# Net sticking of parylene N from the film profile in a blind capillary

## Statement

The monomer of parylene N enters a round glass capillary of diameter $d$ and depth $H$, open at $z=0$ and closed at $z=H$. The premises are:

- A molecule striking a surface is accommodated with probability $s_0$, then incorporated with rate constant $k_p$ or desorbed with rate constant $k_d$. These coefficients are the same on glass and film and independent of flux and coverage.
- The capillary is isothermal, the state is steady, and the film is too thin to narrow the bore.
- The mean free path greatly exceeds $d$, molecules leave the walls diffusely, $H\gg d$, and the net sticking probability $s$ is much less than 1. Transport over the whole depth is described by Knudsen diffusion, $D=\bar v d/3$, with wall flux $J=n\bar v/4$, where $n$ is the number density and $\bar v$ the mean speed.

**Sticking and profile.** The net sticking probability and the penetration length are

$$s=\frac{s_0k_p}{k_p+k_d},\qquad L=\frac{d}{\sqrt{3s}},\tag{1}$$

and the film thickness on the side wall is

$$\frac{t(z)}{t(H)}=\cosh\frac{H-z}{L}+\frac{d}{4L}\sinh\frac{H-z}{L}.\tag{2}$$

The second term comes from growth on the bottom. It is less than $\sqrt{3s}/4$ times the first, so the profile tends to the hyperbolic cosine for small $s$.

**Inversion.** Put $a=H/d$, $\varepsilon=1/(4a)$, $u=H/L$ and $y=1/s$. A thickness ratio $R=t(0)/t(H)>1$ fixes $s$ uniquely through

$$R=F(u)=\cosh u+\varepsilon u\sinh u,\qquad y=\frac{3a^2}{u^2}.\tag{3}$$

Assume further that $s_0$ is independent of temperature and that both rate constants obey Arrhenius laws:

$$\frac{k_d}{k_p}=K\exp\left[\frac{E}{k_B}\left(\frac1{T_2}-\frac1T\right)\right].$$

Here $E$ is the activation energy of desorption minus that of incorporation. Three runs with $1/T_1-1/T_2=1/T_2-1/T_3=\Delta>0$ give

$$q=\frac{y_3-y_2}{y_2-y_1},\qquad A=y_2-\frac{y_3-y_2}{q-1},$$

$$s_0=\frac1A,\qquad K=\frac{y_2}{A}-1,\qquad E=\frac{k_B\ln q}{\Delta},\tag{4}$$

provided $y_2>y_1$, $q>1$ and $A\ge1$. Since (1) contains the rate constants through their ratio, the profiles do not determine them separately.

## Problem

The following data are made for the exercise. Three identical capillaries with $d$ = 0.25 mm and $H$ = 10 mm are coated.

| Run | $T$ (K) | $t(0)$ (nm) | $t(H)$ (nm) |
|---|---|---|---|
| 1 | 210 | 1010 | 38 |
| 2 | 240 | 750 | 127 |
| 3 | 280 | 510 | 289 |

Each thickness has an independent relative standard error of 2 %. The aspect ratio has a relative standard error $\sigma_a$ of 1 %, shared by all runs and independent of the thickness errors. Temperatures are taken as error-free. Find $s_0$, $K$ and $E$ with their errors.

## Solution

Solving (3) gives the values below; $g$ and $h$ are the error factors of (5).

| Run | $R$ | $u$ | $L/d$ | $s$ | $g$ | $h$ | Error of $s$ (%) |
|---|---|---|---|---|---|---|---|
| 1 | 26.6 | 3.95 | 10.1 | 0.00325 | 0.504 | 1.99 | 2.4 |
| 2 | 5.91 | 2.45 | 16.3 | 0.00125 | 0.824 | 1.99 | 3.1 |
| 3 | 1.76 | 1.16 | 34.4 | 2.81 × 10⁻⁴ | 2.08 | 1.99 | 6.2 |

The reciprocal temperatures are equally spaced, so (4) applies, with $q$ = 5.58 and $A$ = 200. With the errors from (6),

- $s_0$ = 0.0050 ± 0.0004,
- $K$ = 3.0 ± 0.4, the value of $k_d/k_p$ at 240 K,
- $E$ = 0.249 ± 0.013 eV.

These are parameters of the model for the made-up data, not measured properties of parylene N.

Temperature is varied in the plot of $s$ from (1), with $s_0$, $K$ and $E$ held at these values; the curve passes through the three runs by construction. The two rate constants are equal at 220 K. Well below this temperature nearly every accommodated molecule is incorporated and $s$ levels off at $s_0$, while well above it most desorb and $s$ falls as $s_0k_p/k_d$.

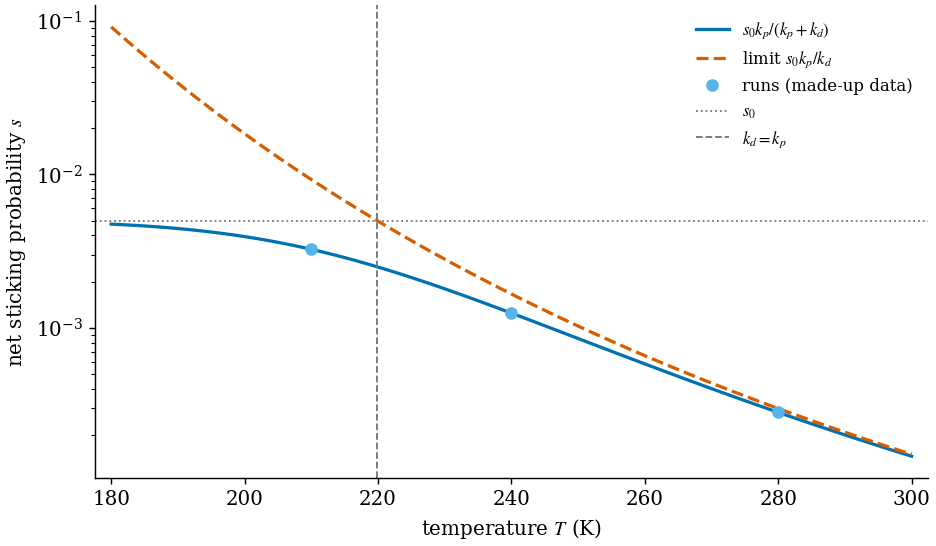

## Proof

**Sticking.** The steady surface density $N$ of adsorbed monomer obeys $s_0J=(k_p+k_d)N$. The incorporated flux is $k_pN=sJ$, which gives $s$ in (1).

**Profile.** The balance on a slice of the bore is

$$\frac{\pi d^2}{4}Dn''=\pi d\,\frac{s\bar v n}{4},\qquad\text{so}\qquad n''=\frac{3s}{d^2}\,n=\frac{n}{L^2}.$$

At the bottom, $-Dn'=s\bar vn/4$, or $-n'/n=3s/(4d)=d/(4L^2)$. The right side of (2) satisfies both conditions and equals 1 at $z=H$. For a film of uniform density, $t\propto sJ\propto n$, which proves (2).

**Inversion.** Setting $z=0$ gives (3). For $u>0$,

$$F'(u)=(1+\varepsilon)\sinh u+\varepsilon u\cosh u>0,$$

and $F$ rises from 1 without bound, so the root is unique. By (1), $y_i=A+Bq^{i-2}$ with $A=1/s_0$, $B=AK$ and $q=\exp(E\Delta/k_B)$. Hence $y_3-y_2=B(q-1)$ and $y_2-y_1=B(q-1)/q$, from which (4) follows.

## Propagation of errors

Errors are carried to first order. Varying (3), with $\delta\varepsilon=-\varepsilon\,\delta\ln a$, gives $R\,\delta\ln R=F'\delta u-\varepsilon u\sinh u\,\delta\ln a$. Inserting this in $\delta\ln y=2\,\delta\ln a-2\,\delta u/u$ yields

$$\delta\ln y=-g\,\delta\ln R+h\,\delta\ln a,\qquad g=\frac{2F}{uF'},\qquad h=2\left(1-\frac{\varepsilon\sinh u}{F'}\right).\tag{5}$$

The relative error $\sigma_R$ of each ratio is $\sqrt2$ times that of a thickness, or 2.8 %. As $u\to0$, $g\simeq2/[(1+2\varepsilon)u^2]$, so a nearly uniform film fixes $s$ poorly.

For a parameter $p$ with $c_i=\partial p/\partial y_i$, the independent ratio errors add in quadrature, while the shared error is summed over the runs before squaring:

$$\sigma_p^2=\sigma_R^2\sum_i(c_ig_iy_i)^2+\sigma_a^2\Big(\sum_ic_ih_iy_i\Big)^2.\tag{6}$$

Differentiating (4) with respect to $(y_1,y_2,y_3)$ gives the coefficients:

$$\nabla A=\frac{(q^2,\,-2q,\,1)}{(q-1)^2},\qquad \nabla\ln q=\frac{(q,\,-q-1,\,1)}{y_3-y_2},\qquad \nabla K=\frac{(0,1,0)-(1+K)\nabla A}{A}.$$

Finally, $\sigma_{s_0}=s_0^2\sigma_A$ and $\sigma_E=k_B\sigma_{\ln q}/\Delta$.

The relative error of $s_0$ is 8.0 %; the aspect ratio alone would give 2.0 %. The $h_i$ are nearly equal, so an error in $a$ multiplies all $y_i$ by nearly the same factor, which cancels in $q$. By itself it gives less than a hundredth of the error of $E$.